# Which solution of r = qs + pt gives the Hall conductivity? Flux 2/5 and 3/7

## Question

Spinless, non-interacting electrons of charge $-e$ hop on a square lattice at zero temperature, in a field $B$ along $+z$. The flux per cell is $\phi=eBa^2/h=p/q$, with $p$ and $q$ coprime and $q$ odd. The Hall conductivity in the $r$-th gap is supposed to be $te^2/h$, where the TKNN integers $s,t$ satisfy $r=qs+pt$. But if $(s,t)$ is a solution, so is $(s-p,\,t+q)$. What picks one?

Take a model with an assumed lattice constant $a$ = 10 nm and assumed hopping energies $J_x$ = 10 meV and $J_y$ = 1 meV. For $\phi=2/5$ and $\phi=3/7$:

1. What are the field, the gap labels, the gap widths and the Hall conductivities?
2. Do the labels survive at $J_y=J_x$?
3. What changes for a weakly modulated Landau level at the same flux per cell?

## Answer

Each solution is a route by which the weak hopping connects the two Fermi points of a chain in $|t|$ steps. The shortest route opens the gap, and this selects $|t|\le q/2$.

### A ring of q states

Put the sites at $(ma,na)$ and take $\mathbf A=(0,Bx,0)$. A hop from $n$ to $n+1$ then carries the Peierls factor $e^{-2\pi i\phi m}$. With dimensionless wave numbers and $\psi_{mn}=e^{ik_yn}\psi_m$, the Schrödinger equation is

$$E\psi_m=-J_x(\psi_{m+1}+\psi_{m-1})-2J_y\cos(k_y+2\pi\phi m)\,\psi_m .$$

At $J_y=0$ the eigenstates $|k\rangle$ are plane waves $e^{ikm}$ with energy $\varepsilon(k)=-2J_x\cos k$. The cosine term couples them:

$$\langle k+2\pi\phi|H|k\rangle=-J_y\,e^{ik_y}.$$

After $q$ such steps $k$ returns to itself modulo $2\pi$. The Hamiltonian therefore splits into $q\times q$ blocks $H(k,k_y)$, each a ring of states $|k+2\pi\phi j\rangle$ with $j$ counted modulo $q$. There are $q$ bands.

### The order at which a gap opens

Let $\lambda=J_y/J_x\ll1$. Filling $r$ bands means $r/q$ electrons per site, so the unperturbed Fermi points are $\pm k_F$ with $k_F=\pi r/q$. A sequence of $t$ steps, with negative $t$ meaning backward steps, leads from $-k_F$ to $+k_F$ if

$$2k_F=2\pi\phi\,t+2\pi s\quad\Longleftrightarrow\quad r=qs+pt. \tag{1}$$

Because $p$ and $q$ are coprime, this fixes $t$ modulo $q$. The two Fermi points are joined by two arcs of the ring, whose lengths add up to $q$. For odd $q$ the lengths differ, and the shorter arc is the unique solution with

$$|t|\le q/2 .$$

The intermediate states on an arc are $k_j=-k_F+2\pi\phi j\,\mathrm{sgn}\,t$, and none of them has the energy $\varepsilon(k_F)$. Degenerate perturbation theory gives the amplitude

$$W_t=\frac{(-J_y)^{|t|}\,e^{itk_y}}{\prod_{j=1}^{|t|-1}\left[\varepsilon(k_F)-\varepsilon(k_j)\right]} . \tag{2}$$

The diagonal energy shifts of the two states are equal, because $k\to-k$ combined with complex conjugation preserves the ring and exchanges them. These shifts depend on $k_y$ through complete circuits of the ring, which first occur at order $\lambda^q$. To leading order they therefore move the gap without changing its width, which is

$$\Delta_r=2|W_t|=\frac{2J_x\,\lambda^{|t|}}{\prod_{j=1}^{|t|-1}\left|2\cos k_j-2\cos k_F\right|}. \tag{3}$$

An empty product equals 1.

### Why t is the Hall integer

Define $\sigma_{yx}$ by $j_y=\sigma_{yx}E_x$. With the chemical potential in a gap, the Středa formula gives $\sigma_{yx}=e\,\partial n_e/\partial B$, where $n_e$ is the electron density per area.

Change $\phi$ slightly. The gap opened by the shorter arc follows the $k_F$ that obeys the first form of (1) with the same integers $s,t$. The longer arc has a smaller amplitude and cannot close it. The number of electrons per site is $k_F/\pi$, so

$$n_ea^2=s+t\phi,\qquad \sigma_{yx}=t\,\frac{e^2}{h}.$$

Band $r$ contributes $C_r=t_r-t_{r-1}$ in units of $e^2/h$, where $t_0=t_q=0$ for the empty and the full lattice.

### 1. The two gap sequences

The field $B=\phi h/(ea^2)$ is 16.5 T at flux 2/5 and 17.7 T at flux 3/7. The conductance unit is $e^2/h$ = 3.87 × 10⁻⁵ S.

In both cases $-2p\equiv1\pmod q$, so $t\equiv-2r\pmod q$, reduced to $|t|\le q/2$. Equation (3) takes three forms:

- For $|t|=1$ there is no intermediate state, and $\Delta=2J_y$.
- For $|t|=2$, take $r=1$. The intermediate state is $k=-\pi$, and $\Delta=J_x\lambda^2/[1+\cos(\pi/q)]$.
- For $|t|=3$, take $r=2$ at flux 3/7. The intermediate states are $\pm4\pi/7$, and $\Delta=J_x\lambda^3/\{2[\cos(2\pi/7)-\cos(4\pi/7)]^2\}$.

The widths can also be found without expanding in $\lambda$. For odd $q$, Chambers' relation reads

$$\det[E-H(k,k_y)]=P(E)+2J_x^q\cos qk+2J_y^q\cos qk_y ,$$

with a polynomial $P$ independent of $k$ and $k_y$. The band edges are thus the eigenvalues of $H(0,0)$ and of $H(\pi,\pi)=-H(0,0)$. If $E_1\le\dots\le E_q$ are the eigenvalues of $H(0,0)$, then $\Delta_r=E_{r+1}-E_r$ for even $r$, and $\Delta_{q-r}=\Delta_r$ supplies the odd ones.

For the model, with $\lambda$ = 0.10:

| $\phi$ | $r$ | $s$ | $t$ | $\sigma_{yx}$ (S) | $\Delta_r$ from (3) (meV) | $\Delta_r$ from eigenvalues (meV) |
|---|---|---|---|---|---|---|
| 2/5 | 1 | 1 | −2 | −7.75 × 10⁻⁵ | 0.0553 | 0.0510 |
| 2/5 | 2 | 0 | 1 | 3.87 × 10⁻⁵ | 2 | 2.00 |
| 2/5 | 3 | 1 | −1 | −3.87 × 10⁻⁵ | 2 | 2.00 |
| 2/5 | 4 | 0 | 2 | 7.75 × 10⁻⁵ | 0.0553 | 0.0510 |
| 3/7 | 1 | 1 | −2 | −7.75 × 10⁻⁵ | 0.0526 | 0.0524 |
| 3/7 | 2 | −1 | 3 | 1.16 × 10⁻⁴ | 0.00699 | 0.00662 |
| 3/7 | 3 | 0 | 1 | 3.87 × 10⁻⁵ | 2 | 1.99 |
| 3/7 | 4 | 1 | −1 | −3.87 × 10⁻⁵ | 2 | 1.99 |
| 3/7 | 5 | 2 | −3 | −1.16 × 10⁻⁴ | 0.00699 | 0.00662 |
| 3/7 | 6 | 0 | 2 | 7.75 × 10⁻⁵ | 0.0526 | 0.0524 |

The band integers $C_r$ are $(-2,3,-2,3,-2)$ at flux 2/5 and $(-2,5,-2,-2,-2,5,-2)$ at flux 3/7. Each set sums to zero.

For $|t|=2$ at 2/5 and $|t|=3$ at 3/7, the longer arc is just one order higher in $\lambda$. By (2), the relative phase of the two arcs varies as $qk_y$, so at some $k_y$ their magnitudes subtract. Including this gives 0.0513 meV and 0.00670 meV respectively, which differ from the eigenvalue results by 0.46% and 1.2%.

### 2. Continuation to equal hoppings

The integer $t$ cannot change while its gap stays open, and a gap closing requires a degenerate eigenvalue of $H(0,0)$. The reflection $j\to-j$ splits this matrix into an even block of size $(q+1)/2$ and an odd block of size $(q-1)/2$. Both are tridiagonal with nonzero off-diagonal elements, so neither has a repeated eigenvalue. A closing would therefore be a zero of the resultant

$$\mathcal R=\prod_{\alpha,\beta}\left(E^{\rm even}_\alpha-E^{\rm odd}_\beta\right),$$

which is a homogeneous polynomial of degree $(q^2-1)/4$ in $J_x$ and $J_y$.

As $\lambda\to0$, its vanishing factors are the gaps of even $r$. Gaps $r$ and $q-r$ have opposite $t$, so the even gaps take each value $|t|=1,\dots,(q-1)/2$ once. These values sum to $(q^2-1)/8$, and by (3) this is the lowest power of $J_y$ in $\mathcal R$.

A discrete Fourier transform on the ring exchanges $J_x$ and $J_y$ and preserves parity, so the same holds for $J_x$. The two powers exhaust the degree:

$$\mathcal R=\text{const}\times(J_xJ_y)^{(q^2-1)/8},\qquad \text{const}\ne0 .$$

No gap closes for positive hoppings, and **the labels in the table hold at $J_y=J_x$**. With both hoppings equal to 10 meV, gap 1 at flux 2/5 is 1.57 meV wide and gap 2 at flux 3/7 is 1.41 meV wide.

The gap widths from the eigenvalues are compared below with the leading-order result (3) at flux 3/7, as $J_y$ rises to the fixed $J_x$ = 10 meV. At small $J_y$ the two agree, and the slope on the logarithmic axes is $|t|$, the number of steps on the shorter arc. Towards $J_y=J_x$ equation (3) overestimates the widths, but every gap stays open and so keeps its label.

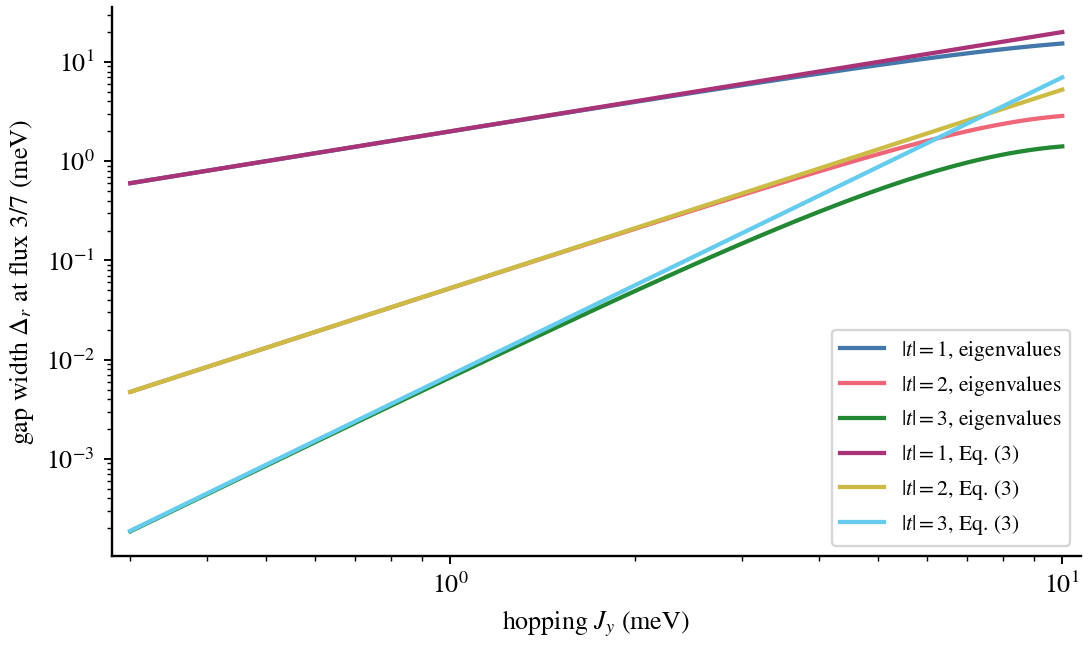

### 3. The modulated Landau level

Project the potential $V_x\cos(2\pi x/a)+V_y\cos(2\pi y/a)$ onto the lowest Landau level, with $|V_y|\ll|V_x|\ll\hbar\omega_c$, where $\omega_c$ is the cyclotron frequency. An orbital with wave number $\kappa$ along $y$ is centred at $X=-\kappa\ell^2$, where $\ell^2=\hbar/(eB)$.

The $V_x$ term gives a dispersion proportional to $\cos(2\pi X/a)$. The $V_y$ term changes $\kappa$ by $\pm2\pi/a$ and so shifts $X$ by a distance $2\pi\ell^2/a=aq/p$. The ring now has $p$ states, and the level splits into $p$ subbands.

Filling $r$ subbands occupies an interval of $X$ of width $ar/p$ in each period. Its edges are coupled, modulo the period, when

$$\frac{ar}{p}=s\,\frac{aq}{p}+ta .$$

This is again $r=qs+pt$. The full level holds $\phi$ electrons per cell, so again $n_ea^2=\phi r/p=s+t\phi$ and $\sigma_{yx}=te^2/h$. But now $s$ counts the steps. The gap opens at order $|s|$, and the selection rule is

$$|s|\le p/2 .$$

**At flux 3/7** the two internal gaps have $(s,t)=(1,-2)$ and $(-1,3)$, and the full level has $(0,1)$. The three subbands carry $(-2,5,-2)$, which sums to 1.

**At flux 2/5** the solutions $(1,-2)$ and $(-1,3)$ for $r=1$ are both of first order. Their amplitudes add to a multiple of $e^{i\theta}+e^{-i\theta}$, where the Bloch phase $\theta$ per step takes the place of $k_y$. This sum vanishes at $\theta=\pi/2$, so the two subbands touch. Together they carry $\sigma_{yx}=e^2/h$.